Frequency shift of an AFM sensor at arbitrary amplitude

In frequency-modulation force microscopy the tip-surface force changes the oscillation frequency of the sensor. This page derives that change for a swing of any size, starting from energy conservation, and evaluates it for a model silicon-silicon bond.

RESULT

Δf = −(f0/(kA²)) ⟨F q⟩
   = −(f0/(πkA)) ∫ from −1 to 1 of F(d + A(1+u)) u/√(1−u²) du
   = (f0/(2k)) ∫ from −A to A of w(q) k_ts(d+A+q) dq,
with w(q) = (2/(πA²)) √(A²−q²).

The symbols and the conditions follow.

PREMISES AND CONVENTIONS

• z is the tip-surface distance, and it grows away from the surface.
• The force on the tip is conservative and depends on z alone: F(z) = −dV/dz. Positive F is repulsive, negative F is attractive.
• The force gradient is written as a stiffness, k_ts(z) = −dF/dz = d²V/dz². It is continuous over the swing.
• The sensor is a single oscillator with stiffness k and effective mass m. Without the surface its frequency is f0 = (1/2π)√(k/m).
• The drive cancels the damping at every instant, so the motion is that of a conservative oscillator.
• The tip swings between the turning points z = d and z = z_max, with z_max > d. Thus d is the closest distance, and A = (z_max − d)/2 is half the full swing. We write z = d + A + q, with q between −A and A.
• K is the largest |k_ts| over the swing, and the ratio r = K/k is small compared with 1. This is the small parameter of the derivation. The amplitude itself need not be small.

STEP 1. ENERGY CONSERVATION

The surface force bends the sensor on average, so the unbent position need not be the centre of the swing. Let it lie at q = b. The conserved energy is

H = ½m(dq/dt)² + ½k(q−b)² + V(d+A+q).

The velocity vanishes at both turning points. Equating the energies there gives

½k(A+b)² + V(d) = ½k(A−b)² + V(z_max),

and therefore

b = [V(z_max) − V(d)]/(2kA).

Insert this b and the energy at q = A into the conservation law. The kinetic energy becomes

½m(dq/dt)² = ½k(A²−q²) + G(q),

where

G(q) = L(q) − V(d+A+q),
L(q) = ½[(A+q)V(z_max) + (A−q)V(d)]/A.

L is the straight line that joins the values of V at the two turning points. G is the height of this chord above the potential. The static bending has now been taken into account without approximation.

STEP 2. A BOUND ON G

G vanishes at q = ±A, and its second derivative is −k_ts, because L is linear. Consider the two functions

½K(A²−q²) − G(q) and ½K(A²−q²) + G(q).

Their second derivatives are −K + k_ts and −K − k_ts. Neither is positive anywhere on the swing, by the definition of K. Both functions are therefore concave, and both vanish at the ends, so neither is negative in between. Hence

|G(q)| ≤ ½K(A²−q²).

Since K < k, the kinetic energy is positive everywhere between the turning points. It falls to zero linearly at each end, so the tip reaches each end in a finite time and turns back. The motion is periodic.

STEP 3. THE PERIOD

One period T contains two passages across the swing:

T = 2 ∫ from −A to A of dq/|dq/dt|.

Substitute q = A cos θ, with θ from 0 to π. Then A² − q² = A² sin²θ, and Step 1 gives

|dq/dt| = √(k/m) A sin θ √(1+ρ(θ)),
ρ(θ) = G(A cos θ)/(½kA² sin²θ).

The factor A sin θ cancels against |dq| = A sin θ dθ. With f = 1/T this leaves

f0/f = (1/π) ∫ from 0 to π of dθ/√(1+ρ(θ)).   (P)

No expansion has been made up to here. The bound of Step 2 becomes |ρ(θ)| ≤ K/k = r at every θ, whatever the amplitude.

STEP 4. FIRST ORDER IN ρ

Taylor's theorem gives 1/√(1+ρ) = 1 − ρ/2 + O(r²). Let ρ̄ be the mean of ρ over θ from 0 to π. Then

f0/f = 1 − ρ̄/2 + O(r²), so f/f0 = 1 + ρ̄/2 + O(r²).

With Δf = f − f0, the first-order shift is

Δf = (f0/(πkA²)) ∫ from 0 to π of G(A cos θ)/sin²θ dθ.

The relative error can also be bounded when k_ts keeps one sign over the swing. Then G is concave or convex with zero ends, so G and ρ keep one sign too. The mean of ρ² is at most r|ρ̄|, and so is ρ̄². The dropped terms, divided by Δf/f0, are then of order r at every amplitude.

STEP 5. FROM THE POTENTIAL TO THE FORCE

Integrate by parts, using −cot θ as the antiderivative of 1/sin²θ. The boundary term is −cot θ · G. By Step 2, |G| ≤ ½KA² sin²θ, so this term vanishes at θ = 0 and θ = π. What remains is

∫ G/sin²θ dθ = ∫ cot θ (dG/dθ) dθ.

The chain rule gives dG/dθ = −A sin θ (L′ + F), where L′ is the constant slope of the chord and F = −dV/dz. Therefore

∫ G/sin²θ dθ = −A ∫ (L′ + F) cos θ dθ = −A ∫ F cos θ dθ.

The constant L′ drops out because cos θ integrates to zero from 0 to π. Hence

Δf = −(f0/(πkA)) ∫ from 0 to π of F(d+A+A cos θ) cos θ dθ.

Let ⟨ ⟩ denote the average over one cycle of the harmonic motion q = A cos θ. The two halves of the cycle contribute equally, so

⟨F q⟩ = (A/π) ∫ from 0 to π of F cos θ dθ.

This is the first form of the result, Δf = −(f0/(kA²))⟨F q⟩. The substitution u = cos θ, with |dθ| = du/√(1−u²), turns it into the second form.

STEP 6. FROM THE FORCE TO ITS GRADIENT

Integrate by parts once more, with sin θ as the antiderivative of cos θ. The boundary term F sin θ vanishes at both ends. Since dF/dθ = (dF/dz)(−A sin θ) = k_ts A sin θ,

∫ F cos θ dθ = −A ∫ k_ts sin²θ dθ.

Therefore

Δf = (f0/(πk)) ∫ from 0 to π of k_ts sin²θ dθ.

Returning to q replaces sin²θ dθ by √(A²−q²) dq/A². This gives the third form, with the semicircular weight w(q). The weight is nonnegative, and its integral from −A to A is 1, so the integral is a true weighted mean of k_ts.

Three consequences follow:

• A constant force produces no frequency shift.
• The sign of Δf is the sign of the weighted mean of k_ts. It is not set by the sign of F.
• For A → 0 at fixed d, the whole swing shrinks onto d. Since k_ts is continuous, its weighted mean tends to k_ts(d), and Δf → f0 k_ts(d)/(2k).

STEP 7. THE MORSE FORCE

A Morse potential has a depth E_b, an equilibrium distance σ and a decay constant κ. With t(z) = exp(−κ(z−σ)),

V = E_b (t² − 2t),
F = 2κE_b (t² − t),
k_ts = 2κ²E_b (2t² − t).

Each derivative follows from dt/dz = −κt. Let y = t(d) be the value at closest approach. Along the swing

t = y exp(−κA) exp(−κA cos θ).

The modified Bessel function I₁ has the integral form

I₁(x) = (1/π) ∫ from 0 to π of exp(x cos θ) cos θ dθ,

and it is odd in x. For n = 1 and n = 2 this gives

∫ from 0 to π of tⁿ cos θ dθ = −π yⁿ exp(−nκA) I₁(nκA).

Inserting both terms into the force integral of Step 5 yields

Δf = (2f0κE_b/(kA)) [y² S(2κA) − y S(κA)], with S(x) = exp(−x) I₁(x).   (M)

For large x, S(x) tends to 1/√(2πx). At fixed d and κA → ∞, equation (M) therefore becomes

Δf → (f0E_b/k) √(2κ/π) A^(−3/2) [y²/√2 − y].

For this force the shift thus passes from independence of A at small amplitude to a decay as A^(−3/2) at large amplitude, provided that y differs from √2.

NUMERICAL ILLUSTRATION: A MODEL SILICON-SILICON BOND

A silicon tip atom faces a silicon surface atom. The bond is represented by a Morse potential with assumed parameters: depth E_b = 2.3 eV, equilibrium distance σ = 0.24 nm and decay constant κ = 15 nm⁻¹. The sensor also has assumed parameters: k = 1800 N/m and f0 = 30000 Hz. The results below belong to this model.

The closest distance is held at d = 0.35 nm while A runs from 10 pm to 1000 pm.

First check the premise. At closest approach y = 0.192, which is below 0.25. Because t falls as z grows, t stays below 0.25 over the whole swing. In that range k_ts is negative, and its magnitude 2κ²E_b t(1−2t) increases with t. The largest magnitude therefore occurs at d:

k_ts(d) = −19.6 N/m, so r = 0.0109.

The force at this point is F(d) = −1.72 nN, which is attractive.

Now take A = 100 pm as a worked case. Here κA = 1.50, and the two Bessel factors are

S(κA) = 0.219, S(2κA) = 0.197.

The square bracket in (M) equals −0.0348, and the prefactor 2f0κE_b/(kA) equals 1840 Hz. Their product is Δf = −64.1 Hz.

The table repeats this for five amplitudes. The last column comes from the period integral (P), evaluated without expanding in ρ.

A (pm) | Δf from (M) (Hz) | Δf from (P) (Hz)
10 | −153 | −153
30 | −128 | −128
100 | −64.1 | −64.2
300 | −17.3 | −17.3
1000 | −3.06 | −3.06

The largest relative difference between the two columns is 0.0025, in line with the relative error of order r found in Step 4.

The small-amplitude limit at the same closest distance is f0 k_ts(d)/(2k) = −163 Hz. At A = 10 pm the shift from (M) is 0.934 of this limit, and at A = 1000 pm it is 0.0187 of it. The larger swing spends most of its semicircular weight where the bond force has decayed. At A = 1000 pm the A^(−3/2) form gives −3.15 Hz, which is 1.03 times the value from (M).

Step 7 is illustrated by plotting −Δf against A on logarithmic axes, with the closest distance held at d = 0.35 nm and the bond and sensor parameters of this model unchanged. The shift from (M) starts close to the small-amplitude limit and bends over to the A^(−3/2) form. The two limiting lines cross at A = 72 pm, where the shift from (M) lies clearly below both in magnitude.

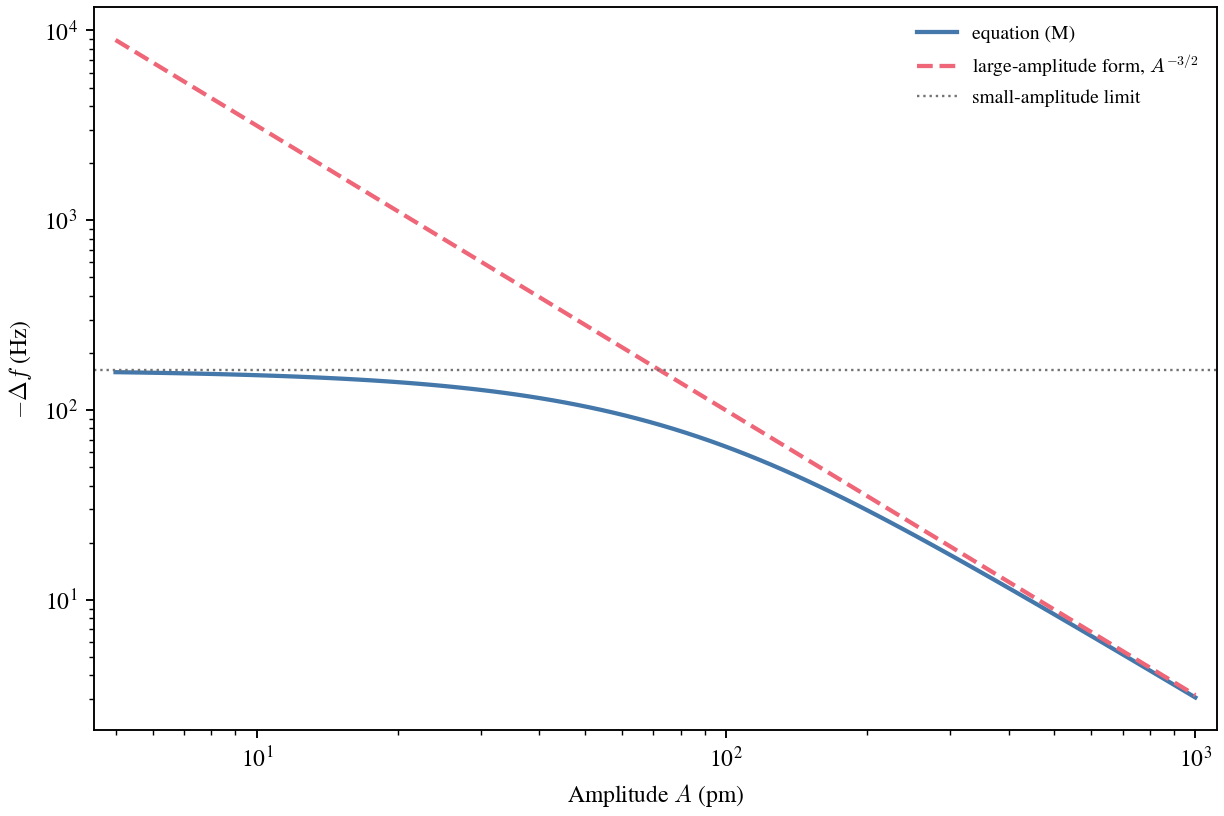

